# Oral examination: the work behind a small shift

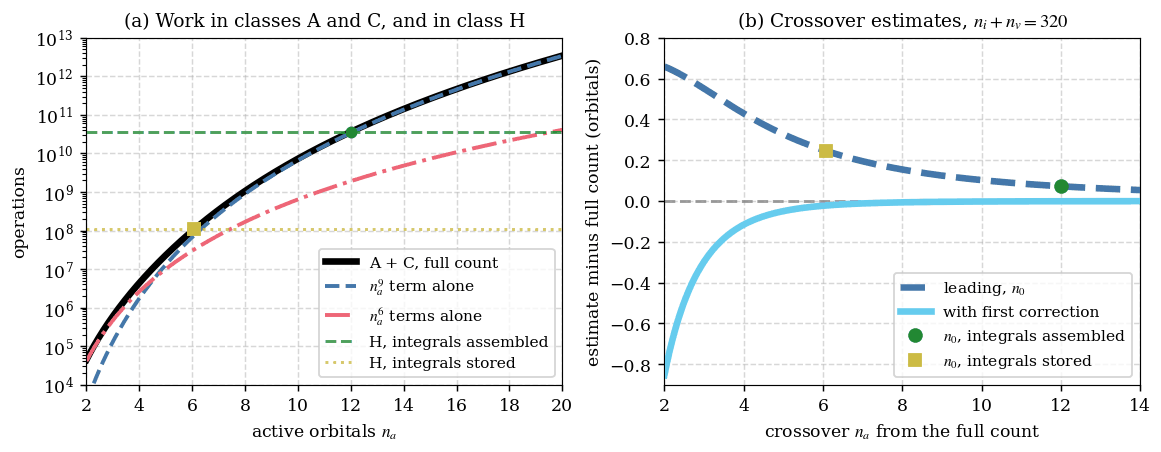

**Examiner:** These are operation counts for a model CASPT2 calculation with 20 inactive and 300 virtual orbitals. Class H moves two electrons from inactive to virtual orbitals. Classes A and C move one electron into or out of the active space while the active electrons rearrange. For A and C, we count only diagonalizing the overlap matrices and applying their eigenvectors. The estimate $n_0$ is where the $n_a^9$ term alone equals the work in H. With stored integrals, how much work does that term miss at the full-count crossover?

**Student:** In panel (b), the yellow square is about 0.25 orbitals above zero, at $n_a \approx 6.1$. That is 4%, so 4% of the work is missing.

**Examiner:** Find the yellow square in panel (a). What lies below it?

**Student:** The dashed blue curve, then the salmon one, less than half a decade lower. So the $n_a^6$ terms are more than 30% of the $n_a^9$ term. My 4% was a shift in orbitals, not in work.

**Examiner:** Convert one into the other.

**Student:** Both crossovers match the same work in H. If $n$ is the full-count crossover and $r$ the missing work divided by the $n_a^9$ term, then

$$n_0^9 = n^9(1+r), \qquad r = \left(\frac{n_0}{n}\right)^9 - 1.$$

With $n_0 \approx 6.35$ and $n \approx 6.1$, $r$ is about 0.4.

**Examiner:** What is that work?

**Student:** Almost all of it is applying eigenvectors. One diagonalization serves every inactive orbital in A, and another every virtual orbital in C, but the eigenvectors must be applied for each of the 320 orbitals separately.

**Examiner:** Now assemble the integrals instead of storing them. In panel (a), black and blue nearly merge at the green circle. Can you still find $r$?

**Student:** Yes, from panel (b). I divide the green circle's height by its horizontal position, add one, raise the result to the ninth power and subtract one. That gives between 5 and 6%.